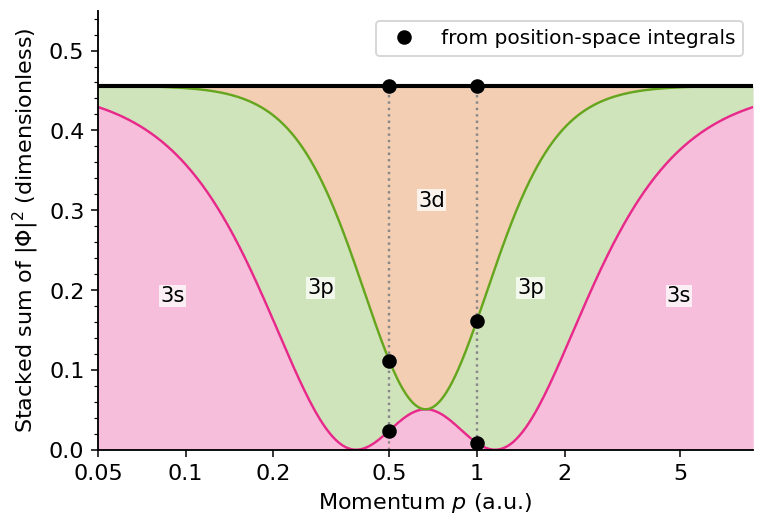

Start with the magenta band alone. This is the 3s orbital of He⁺, non-relativistic and with a fixed nucleus. The height is not quite the momentum density. I've taken the momentum wavefunction $\varphi$ and rescaled it:

$$\Phi=\frac{(p^2+p_0^2)^2}{4p_0^{5/2}}\,\varphi,\qquad p_0=\frac{Z}{n}=\frac23\ \text{a.u.}$$

Follow the band's upper edge down to the axis. It touches twice, and each touch is a node in momentum space.

Now put the green band on top: the three 3p orbitals, added together. Watch its thickness, not its height. It closes once, where the green curve comes down onto the magenta hump. Read the momentum there: it is $p_0$, so this pinch shows you $Z/n$ directly.

Next, orange: the five 3d orbitals. This band has no node between its two vanishing ends. Two, one, none: that is $n-l-1$, the same count as for the radial nodes in position space.

Stay at the pinch and compare the magenta height with the full height of the stack. The 3s orbital supplies one ninth, and 3d must supply the other eight. Then walk to either edge of the figure, where 3s takes over almost everything. The shares change drastically, yet the black line on top stays flat.

Why flat? Fock showed that momentum space can be wrapped onto the unit sphere in four dimensions, with $p$ setting only the latitude. Written for $\Phi$, the Coulomb problem depends only on distances on that sphere, so no point is special. A rotation mixes the nine orbitals of the shell among themselves and leaves their summed $|\Phi|^2$ unchanged. Since a rotation can carry any point to any other, the sum is the same everywhere.

That fixes the height too. The sphere has area $2\pi^2\approx19.7$, and each orbital integrates to one. Read the black line's height, multiply by the area, and you have counted the orbitals in the shell.

Now the black dots. They come from position-space radial functions, transformed at two momenta without any use of the sphere. Go from the left dotted line to the right one: the lowest dot drops, the middle one rises, the top one stays put.

Last step: undo the rescaling. With all nine orbitals equally populated, the flat line says that the shell's momentum density varies only as $(p^2+p_0^2)^{-4}$. Between the dotted lines it therefore falls by

$$\left(\frac{1+4/9}{1/4+4/9}\right)^4=2.08^4\approx19.$$

All of that fall comes from the factor we removed at the start. The nodes you saw in 3s and 3p leave no trace in it. Populate one subshell alone, and they return.